The plateau in (c) doesn't mean that the electron has a large chance of having jumped to the upper band. It compares the electron with the band state at its *starting* momentum $k$, while the field has moved it to $\kappa=k+A$. Panel (d) compares it with the lower-band state at the *current* $\kappa$, the Houston state. Follow both panels to the right, where the force in (b) has ended.

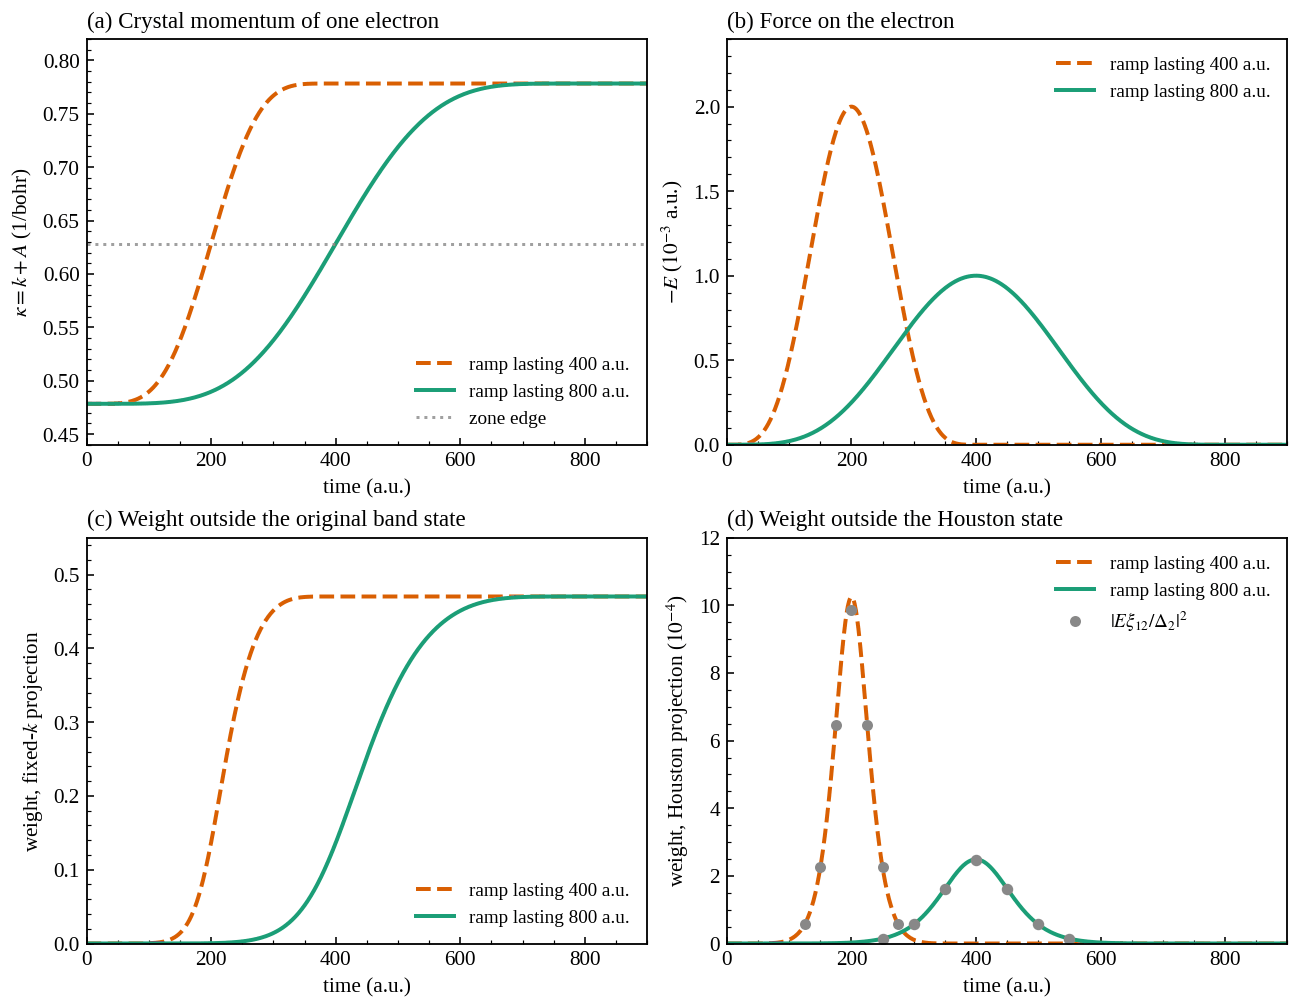

The plateau is geometry. In this two-plane-wave model of a crystal, the lower-band state is a mixture of two waves, and the mixture changes as $\kappa$ crosses the zone edge. Panel (a) runs from 0.15 below the edge to 0.15 above it. The mixing scale is the edge gap over the reciprocal lattice vector, $0.2/1.257=0.159$ bohr⁻¹, so this state turns by $\arctan(0.15/0.159)\approx43.3^\circ$. Both ramps are slow enough for the electron to follow: (d) never exceeds about 0.001. Now take $\sin^2 43.3^\circ$ and look at where both curves in (c) level off.

Duration does matter in (d). Both peaks occur at the zone edge, so only the force differs: doubling it roughly quadruples the weight. This is the field's temporary polarization of the electron, and it fades with the force. To count lasting excitation, use (d) after the field is off.